# Transient of a self-limiting film under steady abrasion

**Result.** A film grows at the rate $g\,e^{-h/L}$ and is abraded at the constant rate $w$. For $g>w>0$ and initial thickness $h_0\ge 0$,

$$h(t)=L\ln\!\left[\frac gw+\left(e^{h_0/L}-\frac gw\right)e^{-wt/L}\right],\qquad h(t)\to h_\infty=L\ln\frac gw .$$

For $w>g$ the film vanishes in a finite time. For $w=g$ an initial film thins towards zero thickness without reaching it in finite time. In neither case is there a steady film of positive thickness.

## 1. Premises and conventions

The system is a model tungsten oxide film on tungsten, under a slurry that oxidises the metal and a pad that presses abrasive against it.

- **Thickness.** $h(t)\ge 0$ is the oxide thickness, laterally uniform and averaged over many abrasive contacts. It is treated as a continuous variable. "Film present" means $h>0$.
- **Growth.** Oxidation adds thickness at the rate $g\,e^{-h/L}$. Here $g>0$ is the growth rate on bare metal, and $L>0$ is the thickness increase that lowers the growth rate by a factor $e$. Both are constant in time.
- **Abrasion.** While a film is present, it loses thickness at the constant rate $w>0$, independent of $h$.
- **Bare surface.** At $h=0$ abrasion can remove no more oxide than is being formed, so the removal rate there is $\min(w,g)$.
- **Units.** $g$ and $w$ are both oxide thickness per time. Metal recession is a different quantity and is treated in section 8.

While a film is present, the balance of growth and abrasion is

$$\frac{dh}{dt}=g\,e^{-h/L}-w,\qquad h(0)=h_0 .\tag{1}$$

If $g\ge w$, then $\min(w,g)=w$, and (1) holds at $h=0$ as well.

## 2. Substitution that makes the equation linear

The nonlinearity sits in $e^{-h/L}$. Take its reciprocal as the new variable:

$$u=e^{h/L},\qquad h=L\ln u,\qquad u\ge 1 .$$

The map between $h$ and $u$ is one-to-one and increasing, so no solution is lost or added. By the chain rule and (1),

$$\frac{du}{dt}=\frac{u}{L}\frac{dh}{dt}=\frac uL\left(\frac gu-w\right).$$

The factor $u$ cancels in the growth term:

$$\frac{du}{dt}=\frac{g-wu}{L}.\tag{2}$$

This is a linear equation with constant coefficients. Its initial value is $u_0=e^{h_0/L}$.

## 3. Integration

Move the term in $u$ to the left and multiply by $e^{wt/L}$:

$$e^{wt/L}\frac{du}{dt}+\frac wL\,e^{wt/L}u=\frac gL\,e^{wt/L}.$$

By the product rule the left side is a total derivative:

$$\frac{d}{dt}\left(u\,e^{wt/L}\right)=\frac gL\,e^{wt/L}.$$

Integrate from $0$ to $t$:

$$u(t)\,e^{wt/L}-u_0=\frac gw\left(e^{wt/L}-1\right).\tag{3}$$

Multiply by $e^{-wt/L}$ and collect terms:

$$u(t)=\frac gw+\left(u_0-\frac gw\right)e^{-wt/L}.\tag{4}$$

Since $h=L\ln u$,

$$\boxed{\,h(t)=L\ln\!\left[\frac gw+\left(e^{h_0/L}-\frac gw\right)e^{-wt/L}\right]\,}\tag{5}$$

**Initial value.** At $t=0$ the bracket is $e^{h_0/L}$, so $h(0)=h_0$.

**Admissibility for $g>w$.** Write $E=e^{-wt/L}$, with $0<E\le 1$. Then (4) reads

$$u=(1-E)\frac gw+E\,u_0 ,$$

a weighted mean of $g/w>1$ and $u_0\ge 1$. For $t>0$ the first weight is positive, so $u>1$ and $h>0$. The logarithm is defined, and the solution stays within the premises at all later times. A film forms even from bare metal.

## 4. Steady thickness and direction of approach

As $t\to\infty$, $E\to 0$ and $u\to g/w$. The logarithm is continuous, so

$$h_\infty=L\ln\frac gw .\tag{6}$$

Setting $dh/dt=0$ in (1) gives the same value: $g\,e^{-h_\infty/L}=w$. In the steady state oxide is still formed and removed, both at the rate $w$.

Equation (4) also gives

$$u-\frac gw=\left(u_0-\frac gw\right)E .$$

The deviation of $u$ keeps its sign and shrinks monotonically. Because $\ln u$ is increasing:

- if $h_0>h_\infty$, the film thins monotonically and stays above $h_\infty$;
- if $h_0<h_\infty$, it thickens monotonically and stays below $h_\infty$;
- if $h_0=h_\infty$, it does not change.

There is no overshoot.

**Effect of the abrasion rate.** If $w$ is doubled and $2w<g$, (6) gives a new steady thickness lower by $L\ln 2$. This decrease does not depend on $g$.

## 5. Relaxation time

Measure the deviation from the steady state in units of $L$:

$$y=\frac{h-h_\infty}{L},\qquad y_0=\frac{h_0-h_\infty}{L}.$$

By (6), $e^{y}=uw/g$. Multiply (4) by $w/g$:

$$e^{y}=1+\left(e^{y_0}-1\right)e^{-t/\tau},\qquad \tau=\frac Lw .\tag{7}$$

The quantity $e^y-1$ decays as a single exponential from the start. The thickness itself does so asymptotically. Since $\ln(1+z)/z\to 1$ as $z\to 0$, for $h_0\ne h_\infty$

$$h-h_\infty\sim L\left(e^{y_0}-1\right)e^{-t/\tau}\qquad(t\to\infty).\tag{8}$$

**Check by linearisation.** The derivative of the right side of (1) with respect to $h$, taken at $h_\infty$, is

$$-\frac gL\,e^{-h_\infty/L}=-\frac wL=-\frac1\tau .$$

The time constant contains the abrasion rate and $L$, but not $g$. The growth rate on bare metal sets where the film settles, while $L/w$ sets the final rate of settling.

**Amplitude of the tail.** The exponential is strictly convex and lies above its tangent at zero, so $e^{y_0}-1>y_0$ for $y_0\neq 0$. Hence the amplitude in (8) exceeds the initial deviation when the film starts too thick. Its magnitude is smaller than the initial deviation when the film starts too thin.

## 6. Thinning takes longer than thickening

Solve (7) for the time needed to go from $y_0$ to a value $y$ of the same sign and smaller magnitude:

$$t=\tau\ln\frac{e^{y_0}-1}{e^{y}-1}.\tag{9}$$

Compare two starts at the same distance $D$ from $h_\infty$, one above and one below. Each runs until the distance is $d$, with $0<d<D$. The lower start requires $D\le h_\infty$. Let $a=D/L$ and $b=d/L$. Then

$$t_{\text{down}}=\tau\ln\frac{e^{a}-1}{e^{b}-1},\qquad
t_{\text{up}}=\tau\ln\frac{1-e^{-a}}{1-e^{-b}} .$$

Use $e^{a}-1=e^{a}(1-e^{-a})$, and the same for $b$:

$$t_{\text{down}}=\tau(a-b)+t_{\text{up}} .$$

With $\tau=L/w$ this becomes

$$t_{\text{down}}-t_{\text{up}}=\frac{D-d}{w}.\tag{10}$$

The right side is the time in which abrasion alone, without growth, would remove the thickness $D-d$. Continued oxidation prolongs the thinning by $t_{\text{up}}$.

## 7. Limits of the abrasion rate

**Vanishing abrasion, $w\to 0$.** At fixed $t$, $(1-e^{-wt/L})/w\to t/L$. Then (4) gives

$$u\to e^{h_0/L}+\frac{gt}{L},\qquad h\to L\ln\!\left(e^{h_0/L}+\frac{gt}{L}\right).$$

This is logarithmic growth without a steady thickness. A positive $w$ turns it into relaxation to the finite value (6).

**Equal rates, $w=g$.** Equation (4) becomes

$$u=1+\left(e^{h_0/L}-1\right)e^{-gt/L}.$$

If $h_0>0$, then $u>1$ at every finite time and $u\to 1$. The film thins towards zero but does not reach it in finite time. If $h_0=0$, the surface stays bare.

**Stronger abrasion, $w>g$.** Now $g/w<1$. For $h_0>0$, (4) decreases from $u_0>1$ towards a value below 1. It therefore passes $u=1$, which is $h=0$, at one finite time $t_c$. Set $u=1$ in (4):

$$1-\frac gw=\left(u_0-\frac gw\right)e^{-wt_c/L}.$$

Solve for $t_c$ and multiply numerator and denominator by $w$:

$$t_c=\frac Lw\ln\frac{w\,e^{h_0/L}-g}{w-g}.\tag{11}$$

Equation (5) applies for $0\le t\le t_c$. From then on the bare-surface premise gives growth $g$ and removal $\min(w,g)=g$, so $h$ stays at zero. Continuing (5) past $t_c$ would give a negative thickness.

As $w$ approaches $g$ from above, the numerator in (11) tends to $g(e^{h_0/L}-1)>0$ and the denominator to zero. Hence $t_c\to\infty$, which joins the finite stripping time to the case $w=g$.

A steady film of positive thickness therefore exists if and only if $w<g$.

## 8. Metal removed during the transient

Let $\beta$ be the oxide volume formed per volume of metal consumed. Assume that $\beta$ is constant, that all metal is lost through oxidation, and that the oxide expands along the surface normal alone. The depth of metal consumed by time $t$ is then

$$m(t)=\frac1\beta\int_0^t g\,e^{-h(t')/L}\,dt' .$$

By (1) the integrand is $dh/dt'+w$. Therefore

$$m(t)=\frac{wt+h(t)-h_0}{\beta}.\tag{12}$$

An explicit form follows from $h+wt=L\ln(u\,e^{wt/L})$ and (3):

$$m(t)=\frac L\beta\ln\!\left[1+\frac gw\,e^{-h_0/L}\left(e^{wt/L}-1\right)\right].\tag{13}$$

Both forms hold for $w\le g$ at all times, and for $w>g$ up to $t_c$.

For $w<g$, (12) gives at long times

$$m(t)-\frac{wt}{\beta}\to\frac{h_\infty-h_0}{\beta}.$$

The recession rate tends to $w/\beta$. A film that starts too thick leaves a permanent deficit of $(h_0-h_\infty)/\beta$ in metal depth, relative to a start at the steady thickness.

For $w>g$ the bare surface recedes at $g/\beta$. For $w=g$ the growth rate tends to $g$ as $h\to 0$. The long-time recession rate is therefore $\min(w,g)/\beta$ in all three cases: set by abrasion for $w<g$, and by oxidation for $w>g$.

## 9. Numerical illustration: a model tungsten oxide film

Assumed parameters of the model:

- growth rate on bare metal $g=$ 100 nm/s;
- abrasion rate $w=$ 2 nm/s;
- decay thickness $L=$ 0.8 nm;
- volume ratio $\beta=$ 3.

The film starts at $h_0=$ 5 nm when steady abrasion begins.

**Steady state.** Here $g/w=$ 50, which exceeds 1, so a film persists. Equation (6) gives $h_\infty=$ 3.13 nm. The relaxation time is $\tau=L/w=$ 0.400 s.

**Course of the thickness.** The initial distance from the steady state is $D=h_0-h_\infty=$ 1.87 nm. A second film starts the same distance below $h_\infty$, at 1.26 nm. Equation (7) gives:

| Time | Thick start, $h$ (nm) | Thin start, $h$ (nm) |
|---|---|---|
| $0$ | 5 | 1.26 |
| $\tau$ | 4.32 | 2.81 |
| $2\tau$ | 3.78 | 3.03 |
| $4\tau$ | 3.26 | 3.12 |

**Settling time.** Take $d=$ 0.1 nm as the remaining distance. By (9), the thick film needs 1.70 s and the thin film 0.816 s. The difference is 0.885 s, equal to $(D-d)/w$ as (10) requires.

Time $t$ is varied in the plot of $h(t)$ for the two starts, at 5 nm and 1.26 nm, with $g=$ 100 nm/s, $w=$ 2 nm/s and $L=$ 0.8 nm held fixed. Both films approach $h_\infty$ without crossing it. Although they start equally far from it, the thin film is the closer of the two at every later time.

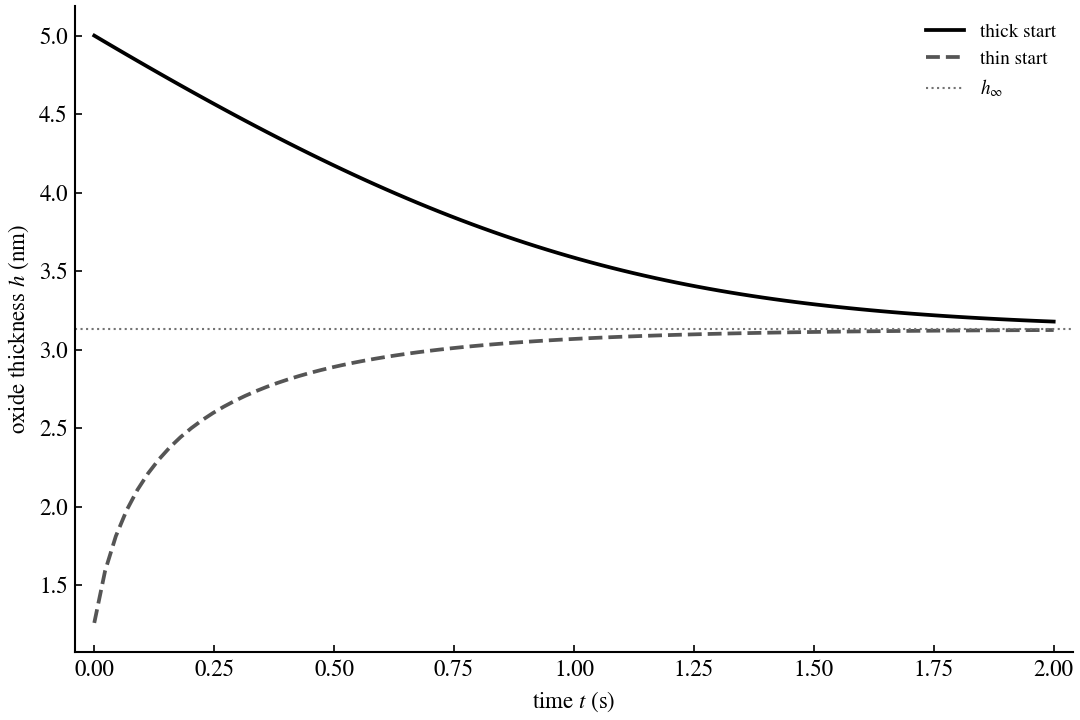

**Metal removed.** While the thick film settles to within $d$, (12) gives a metal depth of 0.544 nm. A film at $h_\infty$ from the start would have consumed 1.13 nm in the same time. At long times the deficit tends to $(h_0-h_\infty)/\beta=$ 0.623 nm.